# Elastic X-ray scattering by a carbon atom: response to changed conditions

## Question

A carbon atom of a hard-mask film scatters unpolarised X-rays of photon energy 8 keV. Elastic scattering leaves the atom in its ground state and the photon energy unchanged. Waves from different atoms are not added, so the cross section is that of one isolated atom.

Predict whether the elastic cross section rises or falls, and by what factor, when one condition is changed:

- **(a)** the photon energy is lowered to 4 keV;
- **(b)** the radius parameter of the L-shell density is reduced to 0.4 Å;
- **(c)** one L electron is removed, with the density shape of the other electrons kept;
- **(d)** the photon energy is lowered to 2 eV, and then halved.

Compare each answer with the law $\sigma=N^2\sigma_T$, where $N$ is the number of electrons.

**Model.** The atom has a fixed nucleus, two K electrons and four L electrons. Each electron of shell $s$ has the normalised density $\rho_s(r)=e^{-2r/a_s}/(\pi a_s^3)$, with assumed radius parameters $a_K=$ 0.09 Å and $a_L=$ 0.5 Å. For the polarizability, the oscillator strengths 2 and 4 are placed at assumed resonance energies $\hbar\omega_K=$ 300 eV and $\hbar\omega_L=$ 15 eV. The electrons are nonrelativistic and damping is left out. All numerical results below are those of this model.

## The result to be used

SI units are used, with $e>0$ and a real, isotropic polarizability $\alpha$. A field of amplitude $E_0$ induces a dipole of amplitude $p=\alpha E_0$. If the atom is small compared with the wavelength, the dipole radiates the power $P=\omega^4p^2/(12\pi\varepsilon_0c^3)$. Division by the incident intensity $\varepsilon_0cE_0^2/2$ gives

$$\sigma=\frac{\omega^4\alpha(\omega)^2}{6\pi\varepsilon_0^2c^4},\qquad \alpha(\omega)=\frac{e^2}{m}\sum_j\frac{f_j}{\omega_j^2-\omega^2}.$$

**Rayleigh limit.** For $\omega\ll\omega_j$, $\alpha(\omega)\to\alpha(0)$ and $\sigma\propto\omega^4$.

**Thomson limit.** For $\omega\gg\omega_j$, the Thomas–Reiche–Kuhn sum $\sum_jf_j=N$ gives $\alpha\to-Ne^2/(m\omega^2)$. Hence

$$\sigma\to N^2\sigma_T,\qquad \sigma_T=\frac{8\pi}{3}r_e^2,\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.$$

This $N^2$ law needs two conditions: a photon energy far above the resonances, and an atom small compared with the wavelength. The second condition is removed as follows.

Let every element of the electron density respond as free charge. The element at $\mathbf r$ is driven with phase $e^{i\mathbf k\cdot\mathbf r}$, and its wave in direction $\mathbf k'$ carries the further phase $e^{-i\mathbf k'\cdot\mathbf r}$. With $\mathbf q=\mathbf k-\mathbf k'$ and $|\mathbf k'|=|\mathbf k|=k$, the number $N$ in the amplitude is replaced by the form factor

$$F(q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r,\qquad q=2k\sin\frac{\theta}{2}.$$

For one electron of shell $s$ the radial integral is

$$g_s(q)=\frac{4}{a_s^3q}\int_0^\infty r\,e^{-2r/a_s}\sin(qr)\,dr=\frac{1}{(1+q^2a_s^2/4)^2}.$$

The carbon model therefore has $F=2g_K+4g_L$. The average over incident polarisations and the sum over final ones give

$$\frac{d\sigma}{d\Omega}=r_e^2\,\frac{1+\cos^2\theta}{2}\,F(q)^2.$$

Put $u=\sin^2(\theta/2)$, so that $\cos\theta=1-2u$ and $q^2=4k^2u$. Integration over all directions gives $\sigma=36\,\sigma_T\,S$ with

$$S=\frac32\int_0^1(1-2u+2u^2)\left(\frac{F}{6}\right)^2du,\qquad g_s=\frac{1}{(1+k^2a_s^2u)^2}.$$

For $F=6$ the integral yields $S=1$, which is the $N^2$ law.

## Reference state

At 8 keV, $ka_K=$ 0.365 and $ka_L=$ 2.03. The integral gives $S=$ 0.224, hence $\sigma=$ 5.37 × 10⁻²⁸ m². The $N^2$ law gives 2.39 × 10⁻²⁷ m², which is larger by the factor 4.46.

Binding does not cause this difference. With the model resonances and a point-like atom, the dipole formula differs from $N^2\sigma_T$ by 0.0944 percent at this energy. The loss comes from the phase differences within the electron cloud.

## (a) Lower X-ray energy

**Reasoning.** The $N^2$ law predicts no change. In the form factor, a smaller $k$ raises $g_K$ and $g_L$ at every angle except $\theta=0$. The weight $1-2u+2u^2$ is positive, so $\sigma$ must rise. Since $S$ cannot exceed 1, the factor of increase is at most $1/S=$ 4.46.

**Calculation.** At 4 keV the integral gives $S=$ 0.460. The cross section rises by the factor 2.05.

The effect depends on the detector direction:

- In the forward direction $q=0$ at both energies. There $F=6$ and $d\sigma/d\Omega=36\,r_e^2$, so the change is zero.
- At a right angle $u=1/2$. There $F$ rises from 2.19 to 3.68, and $d\sigma/d\Omega$ rises by the factor 2.83.

## (b) More compact L shell

**Reasoning.** The number of electrons is unchanged, so the $N^2$ law again predicts no change. A smaller $a_L$ reduces the phase differences between parts of the L shell. It raises $g_L$ at every $\theta>0$ and leaves $g_K$ unchanged, so $\sigma$ rises.

Part (a) supplies an upper bound. The function $S$ depends on the products $ka_s$ alone, so halving $k$ is equivalent to halving both radii. Reducing $a_L$ from 0.5 Å to 0.4 Å is a smaller change of one radius. The factor of increase must lie between 1 and 2.05.

**Calculation.** With the reduced radius, $S=$ 0.276. The cross section rises by the factor 1.23, within the bounds.

## (c) One L electron removed

**Reasoning.** The $N^2$ law predicts a fall by the factor $(5/6)^2=25/36=$ 0.694. With the form factor, the amplitude changes by the factor

$$\frac{2g_K+3g_L}{2g_K+4g_L}=1-\frac{g_L}{2g_K+4g_L}.$$

Because $a_L>a_K$, we have $g_L\le g_K$, and the subtracted fraction is at most $1/6$. The amplitude ratio lies between $5/6$ and 1 at every angle. The cross section falls, but by less than the $N^2$ law predicts.

**Calculation.** The integral with three L electrons, divided by that with four, gives 0.809. The fall is 19.1 percent, against 30.6 percent from the $N^2$ law.

In the forward direction $g_K=g_L=1$, and the ratio of differential cross sections is $25/36$. In the backward direction, $u=1$, it is 0.956. The removed electron contributes a smaller share of the amplitude there, because its extended density gives $g_L<g_K$.

## (d) From X-rays to visible light

**Reasoning.** At 2 eV the product $ka_L$ is 5.07 × 10⁻⁴, so phase differences within the atom no longer limit the scattering. The photon energy now lies below both model resonances, and the free-electron response must be replaced by the full polarizability:

$$\frac{\sigma}{\sigma_T}=\left[\frac{2\omega^2}{\omega_K^2-\omega^2}+\frac{4\omega^2}{\omega_L^2-\omega^2}\right]^2.$$

With $\alpha(0)$ in place of $\alpha(\omega)$, the right-hand side is 0.00507. In the reference state $\sigma/\sigma_T=36S=$ 8.07. The cross section must therefore fall strongly, although the wavelength has become much larger than the atom.

**Calculation.** The full expression gives $\sigma/\sigma_T=$ 0.00525 and $\sigma=$ 3.50 × 10⁻³¹ m². Relative to the reference state, the cross section is multiplied by 6.51 × 10⁻⁴.

**Second halving.** The Rayleigh law $\omega^4$ predicts a fall by the factor 16 when the energy is halved to 1 eV. The denominators $\omega_j^2-\omega^2$ also grow as $\omega$ decreases, so $\alpha$ falls slightly and the reduction must exceed 16. The full expression gives a reduction by the factor 16.4.

Halving the photon energy thus has opposite effects in the two regimes. It raises $\sigma$ in (a) through the form factor, and lowers it here through the bound-electron response.

## Where the $N^2$ law can hold

For small $k$, expansion of the form factor gives $F/6=1-q^2\langle r^2\rangle/6+\dots$, where $\langle r^2\rangle=a_K^2+2a_L^2$ is the mean over the six electrons. The angular weight gives $\langle u\rangle=1/2$, so $\langle q^2\rangle=2k^2$ and

$$S=1-\frac23k^2\langle r^2\rangle+\dots$$

The leading reduction equals one tenth at 1.07 keV. There the full integral gives a reduction of 8.99 percent. At the same energy, the resonances raise the point-atom cross section by 5.77 percent above $N^2\sigma_T$.

A higher energy reduces the resonance correction but increases the form-factor loss. A lower energy, still above the K resonance, does the reverse. The total $N^2$ law is thus limited from both sides, while the forward form factor equals $N$ at every $k$.

The limitation of the total $N^2$ law from both sides is seen when the two corrections are plotted separately against photon energy, each as a cross section divided by $36\,\sigma_T$, with $a_K=$ 0.09 Å, $a_L=$ 0.5 Å, $\hbar\omega_K=$ 300 eV and $\hbar\omega_L=$ 15 eV held fixed. Towards high energy the form-factor curve falls ever further below 1, while towards low energy the point-atom curve rises above 1 as the K resonance is approached. The vertical line marks 1.07 keV, where the leading form-factor reduction equals one tenth.

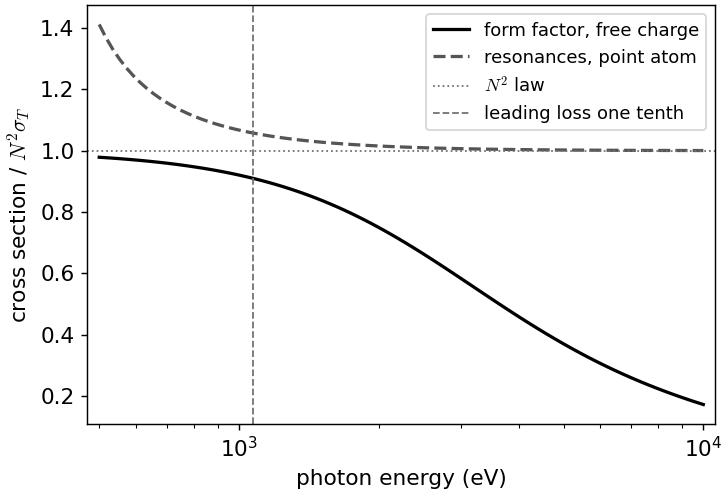

## Summary of answers

The factors are new cross section divided by old cross section.

| Change | $N^2$ law | Model result |
|---|---|---|
| (a) X-ray energy halved | 1 | 2.05 |
| (b) L radius reduced | 1 | 1.23 |
| (c) One L electron removed | 0.694 | 0.809 |
| (d) X-rays replaced by 2 eV light | 1 | 6.51 × 10⁻⁴ |
| (d) Light energy then halved | 1 | 0.0608 |